# Work-function minimum of a depolarising layer: Na on Al(111)

## Problem

An electropositive adatom gives electronic charge to the surface and forms a dipole that points into the vacuum. Each such dipole lowers the work function, and its field also reduces the moments of its neighbours. We treat the competition between these two effects in the Topping model, for a model layer that stands for Na on Al(111). Its parameters are assumed, so the numerical results belong to the model.

### Premises and conventions

We use SI units, and $e>0$ is the elementary charge. The $z$ axis is the surface normal and points into the vacuum. The work-function change $\Delta\phi$ is an energy, counted from the value for the clean surface.

1. Each adatom, together with the charge that it rearranges in the substrate, is a point dipole of moment $\mu$ along $z$. The moment is positive when its positive end faces the vacuum.
2. The dipoles are all equal and form an infinite planar lattice with $n$ sites per unit area. The lattice is triangular unless a square one is named, and its spacing $b$ adjusts continuously to $n$.
3. Each dipole responds linearly to the field $E_z$ that the other dipoles produce at its site: $\mu=\mu_0+4\pi\varepsilon_0 a E_z$. The moment $\mu_0>0$ and the polarisability volume $a>0$ describe an isolated adatom on the surface and do not depend on $n$.
4. The dipoles interact through the Coulomb law of the vacuum. Part (f) adds images in the metal to this interaction.
5. The work-function change is the shift of the vacuum level caused by the electrostatic potential step across the layer, with the Fermi level of the substrate held fixed.

The coverage is $\theta=n/n_s$, where $n_s$ is the density of atoms in the triangular top layer of the substrate.

### Data

| Quantity | Symbol | Assumed value |
|---|---|---|
| Spacing of substrate surface atoms | $d$ | 0.29 nm |
| Moment of an isolated adatom | $\mu_0$ | 10⁻²⁹ C m, or 3.00 D |
| Polarisability volume | $a$ | 0.025 nm³ |
| Largest coverage of the single layer | $\theta_{\max}$ | 0.5 |

The vacuum permittivity is $\varepsilon_0$ = 8.854 × 10⁻¹² C/(V m).

### Tasks

- **(a)** Express $\Delta\phi$ through $n$ and $\mu$.
- **(b)** Find the depolarising field for the square and the triangular lattice.
- **(c)** Derive the density at which the work function is lowest, the moment at that density and the depth of the minimum.
- **(d)** Evaluate these for the data above. Tabulate $\Delta\phi$ at the coverages 0.05, 0.1, 0.2, 0.4 and 0.5, and find the condition on $a$ for the minimum to lie below $\theta_{\max}$.
- **(e)** A made-up reading for a second layer on the same substrate puts the minimum at $\theta$ = 0.25, with the work function 1.8 eV below the clean value. Find $\mu_0$ and $a$ for that layer.
- **(f)** Let the dipoles stand just above a perfectly conducting plane. Find how their images change the results.

## Solution

### (a) The potential step

A dipole at the origin produces, at lateral distance $\rho$ and height $z$, the potential

$$
v(\rho,z)=\frac{\mu}{4\pi\varepsilon_0}\,\frac{z}{(\rho^2+z^2)^{3/2}} . \tag{1}
$$

Averaging the potential of the lattice over a plane of constant $z$ is equivalent to spreading the dipoles uniformly. A ring of radius $\rho$ and width $d\rho$ then holds $2\pi n\rho\,d\rho$ dipoles, and the mean potential is

$$
\bar V(z)=\frac{n\mu}{4\pi\varepsilon_0}\int_0^\infty\frac{2\pi\rho\,z\,d\rho}{(\rho^2+z^2)^{3/2}}=\frac{n\mu}{2\varepsilon_0}\,\operatorname{sgn}z .
$$

The potential therefore rises by $n\mu/\varepsilon_0$ from the substrate side to the vacuum side. An electron has potential energy $-e\bar V$, so the vacuum level falls relative to the Fermi level. Premise 5 gives the Helmholtz equation,

$$
\Delta\phi=-\frac{e\,n\,\mu}{\varepsilon_0}. \tag{2}
$$

The product $n\mu$ has the unit C/m. Dividing by $\varepsilon_0$ in C/(V m) gives volts, and multiplying by $e$ gives the same number in electronvolts.

### (b) The depolarising field

The normal component of the field of one dipole follows from Eq. (1):

$$
-\frac{\partial v}{\partial z}=\frac{\mu}{4\pi\varepsilon_0}\,\frac{2z^2-\rho^2}{(\rho^2+z^2)^{5/2}} . \tag{3}
$$

In the plane of the layer, $z=0$, this equals $-\mu/(4\pi\varepsilon_0\rho^3)$. Every neighbour thus produces a field opposed to the moment.

Label the sites by integers $i$ and $j$. Their squared distances from the origin are $\rho^2=b^2(i^2+\kappa ij+j^2)$, with $\kappa=0$ for the square lattice and $\kappa=1$ for the triangular one. The area per site is $1/n=gb^2$, with $g=1$ and $g=\sqrt3/2$ respectively. Summing over all sites except the origin and substituting $b^{-3}=(gn)^{3/2}$ gives

$$
E_z=-\frac{K\,n^{3/2}\mu}{4\pi\varepsilon_0},\qquad K=g^{3/2}S,\qquad S=\sum_{(i,j)\ne(0,0)}(i^2+\kappa ij+j^2)^{-3/2}. \tag{4}
$$

The pure number $K$ depends on the shape of the lattice and is independent of its spacing.

To evaluate $S$, we add the terms with $|i|\le N$ and $|j|\le N$ directly, taking $N$ = 15, and replace the rest by an integral over the region outside the square $|i|,|j|\le L$, where $L=N+\tfrac12$. The diagonals cut this region into four wedges that contribute equally. In the wedge $i>L$, the substitution $j=ti$ separates the integral, and the four wedges together give

$$
S_{\rm tail}=4\int_L^\infty\frac{di}{i^2}\int_{-1}^{1}\frac{dt}{(1+\kappa t+t^2)^{3/2}} .
$$

This is $4\sqrt2/L$ for the square lattice and $8(1+\sqrt3)/(3L)$ for the triangular lattice.

| Lattice | Direct sum | Tail | $S$ | $K$ |
|---|---|---|---|---|
| Square | 8.669 | 0.365 | 9.034 | 9.034 |
| Triangular | 10.564 | 0.470 | 11.034 | 8.893 |

### (c) The self-consistent moment and the minimum

Inserting Eq. (4) into the response law of premise 3 cancels the factor $4\pi\varepsilon_0$ and leaves $\mu=\mu_0-Kan^{3/2}\mu$. Solving for the moment gives

$$
\mu=\frac{\mu_0}{1+x},\qquad x=K\,a\,n^{3/2}. \tag{5}
$$

The depolarisation parameter $x$ is dimensionless, because $a$ is a volume and $n^{3/2}$ is an inverse volume. Equations (2) and (5) combine to the Topping formula,

$$
\Delta\phi(n)=-\frac{e\mu_0}{\varepsilon_0}\,\frac{n}{1+Kan^{3/2}} . \tag{6}
$$

Since $n\,dx/dn=3x/2$, its derivative is

$$
\frac{d\Delta\phi}{dn}=-\frac{e\mu_0}{\varepsilon_0}\,\frac{1+x-\tfrac32x}{(1+x)^2}=-\frac{e\mu_0}{\varepsilon_0}\,\frac{1-x/2}{(1+x)^2}. \tag{7}
$$

The derivative is negative for $x<2$ and positive for $x>2$. Because $x$ increases monotonically with $n$, the work function has a single minimum, at $x=2$. Equations (5) and (6) then give

$$
\boxed{\,n_{\min}=\left(\frac{2}{Ka}\right)^{2/3},\qquad \mu(n_{\min})=\frac{\mu_0}{3},\qquad \Delta\phi_{\min}=-\frac{e\,n_{\min}\,\mu_0}{3\varepsilon_0}\,} \tag{8}
$$

with $K$ = 9.03 for the square lattice and $K$ = 8.89 for the triangular lattice. Equation (8) holds under premises 1 to 5, provided that $n_{\min}$ lies within the density range of the single layer.

The position of the minimum is independent of $\mu_0$, which multiplies the whole curve. The fraction 1/3 is independent of $\mu_0$, $a$ and $K$, since the condition $x=2$ follows from the exponent 3/2 in Eq. (4).

The balance at the minimum can be read from the change of the total moment per added atom,

$$
\frac{d(n\mu)}{dn}=\mu+n\frac{d\mu}{dn}=\mu-\frac32\,\frac{x}{1+x}\,\mu .
$$

The first term is the moment that the new atom brings, and the second is the moment that the rest of the layer loses. At $x=2$ they cancel. Beyond that point the loss is the larger term, so the work function rises although each dipole still points outward.

### (d) Numbers for the model layer

**Position of the minimum.** The substrate has

$n_s=2/(\sqrt3\,d^2)$ = 13.7 nm⁻².

For the triangular adlayer,

$Ka$ = 8.893 × 0.025 nm³ = 0.2223 nm³,

so that $2/(Ka)$ = 9.00 nm⁻³. Raising this to the power 2/3 gives

$n_{\min}$ = **4.33 nm⁻²**, or $\theta_{\min}=n_{\min}/n_s$ = **0.315**.

The adatom spacing at this density is $b=(gn_{\min})^{-1/2}$ = 0.517 nm.

**Moment and field.** Each dipole has fallen to

$\mu_0/3$ = 3.33 × 10⁻³⁰ C m = **0.999 D**.

By premise 3, the field that removes the other two thirds of the moment is

$E_z=-\tfrac23\,\mu_0/(4\pi\varepsilon_0a)$ = −2.40 V/nm.

**Depth.** The potential step is

$n_{\min}\mu/\varepsilon_0$ = (4.33 × 10¹⁸ m⁻²) × (3.33 × 10⁻³⁰ C m) / (8.85 × 10⁻¹² C/(V m)) = 1.63 V,

and hence $\Delta\phi_{\min}$ = **−1.63 eV**.

A square adlayer with the same $\mu_0$ and $a$ has $n_{\min}$ = 4.28 nm⁻² and $\Delta\phi_{\min}$ = −1.61 eV. Both scale as $K^{-2/3}$, so both are smaller in magnitude by 1.0 % than for the triangular adlayer.

**The curve.** The table follows from Eqs. (5) and (6). Its last column is the result for rigid dipoles, $-en\mu_0/\varepsilon_0$, which by Eq. (7) is also the tangent to the curve at zero coverage. The slope of this tangent is −15.5 eV per unit of $\theta$.

| $\theta$ | $n$ (nm⁻²) | $x$ | $\mu/\mu_0$ | $\Delta\phi$ (eV) | Rigid dipoles (eV) |
|---|---|---|---|---|---|
| 0.05 | 0.687 | 0.126 | 0.888 | -0.69 | -0.78 |
| 0.1 | 1.37 | 0.358 | 0.737 | -1.14 | -1.55 |
| 0.2 | 2.75 | 1.01 | 0.497 | -1.54 | -3.10 |
| 0.315 (minimum) | 4.33 | 2 | 0.333 | -1.63 | -4.89 |
| 0.4 | 5.49 | 2.86 | 0.259 | -1.61 | -6.20 |
| 0.5 | 6.87 | 4.00 | 0.200 | -1.55 | -7.75 |

At $\theta_{\min}$ the rigid dipoles would give three times the lowering of the depolarising layer. From the minimum to $\theta_{\max}$, the work function rises again by 0.077 eV.

**Condition for an interior minimum.** The single layer ends at $n_{\max}=\theta_{\max}n_s$. By Eq. (8), the requirement $n_{\min}<n_{\max}$ is equivalent to

$$
a>a_c=\frac{2}{K\,n_{\max}^{3/2}} .
$$

Here $a_c$ = 0.0125 nm³, and the assumed polarisability volume exceeds it. For $a<a_c$, the parameter $x$ stays below 2 and the work function falls throughout the single layer.

### (e) Parameters from a given minimum

Solving Eq. (8) for the two parameters gives

$$
a=\frac{2}{K\,n_{\min}^{3/2}},\qquad \mu_0=\frac{3\varepsilon_0\,|\Delta\phi_{\min}|}{e\,n_{\min}} . \tag{9}
$$

The reading corresponds to $n_{\min}$ = 0.25 × 13.7 nm⁻² = 3.43 nm⁻² and to a potential step of 1.80 V. For the triangular lattice,

$Kn_{\min}^{3/2}$ = 8.893 × 6.36 nm⁻³, so that $a$ = **0.0354 nm³**, and

$\mu_0$ = 3 × (8.85 × 10⁻¹² C/(V m)) × (1.80 V) / (3.43 × 10¹⁸ m⁻²) = 1.39 × 10⁻²⁹ C m = **4.18 D**.

These two parameters fix the rest of the curve. With $y=n/n_{\min}$ we have $x=2y^{3/2}$, and Eq. (6) becomes

$$
\frac{\Delta\phi}{\Delta\phi_{\min}}=\frac{3y}{1+2y^{3/2}} .
$$

At half the coverage of the minimum this ratio is 0.879, so the model predicts $\Delta\phi$ = −1.58 eV there for the second layer.

### (f) Images in the metal

Place the dipoles at a height $z_0$ above a perfectly conducting plane. Reflection reverses both the signs of the two charges of a dipole and their order along $z$, so a normal dipole has an image of the same moment and the same direction, a distance $2z_0$ below it. The action of an adatom's own image is independent of $n$ and is already contained in $\mu_0$ and $a$.

The image of a neighbour at lateral distance $\rho$ contributes the field of Eq. (3) with $z=2z_0$. In the limit $z_0/b\to0$ this tends to $-\mu/(4\pi\varepsilon_0\rho^3)$, equal to the field of the neighbour itself. The depolarising field is thus doubled, which amounts to doubling $K$ in Eq. (4).

Equation (2) is unchanged. The laterally averaged layer has no field outside itself, so the mean charge that it induces on the conductor is zero and adds nothing to the potential step.

Equation (8) therefore holds with $K$ doubled. At fixed $\mu_0$ and $a$, the density and the depth of the minimum are both multiplied by $2^{-2/3}$. For the layer of part (d) this gives $\theta_{\min}$ = 0.198 and $\Delta\phi_{\min}$ = −1.03 eV, and the moment at the minimum is again $\mu_0/3$.

The plot below shows $\Delta\phi$ against $\theta$ with and without images, for the triangular layer with $\mu_0$ = 3.00 D and $a$ = 0.025 nm³. The two curves leave the origin with the same slope, but the stronger depolarisation by the images makes the minimum shallower and moves it from $\theta$ = 0.315 to 0.198. Both minima lie on the straight line $\Delta\phi=-en\mu_0/(3\varepsilon_0)$, as Eq. (8) requires for any value of $Ka$.

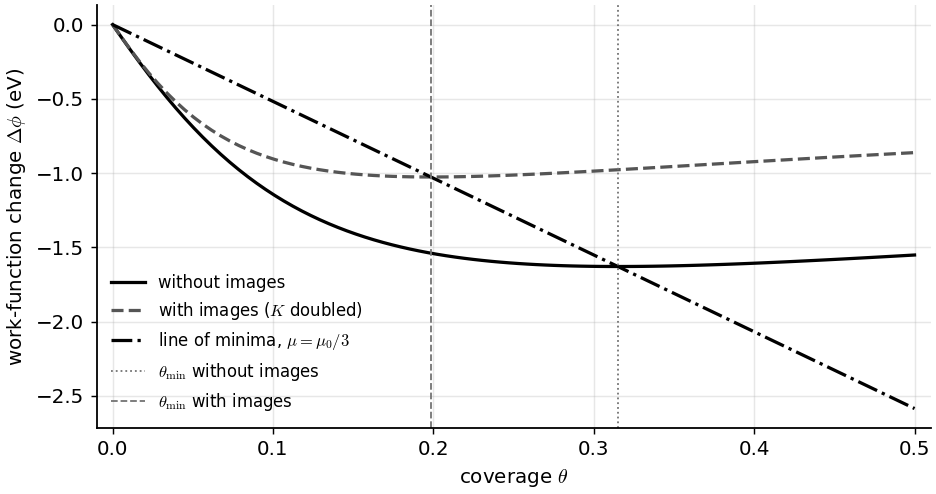

In the inverse problem, the position of the minimum determines the product of $a$ and the field coefficient, so the extracted $a$ depends on which interaction is adopted. With images, the reading of part (e) gives $a$ = 0.0177 nm³, half the previous value. The expression for $\mu_0$ in Eq. (9) does not contain $K$, and the same reading gives $\mu_0$ = 4.18 D with or without images.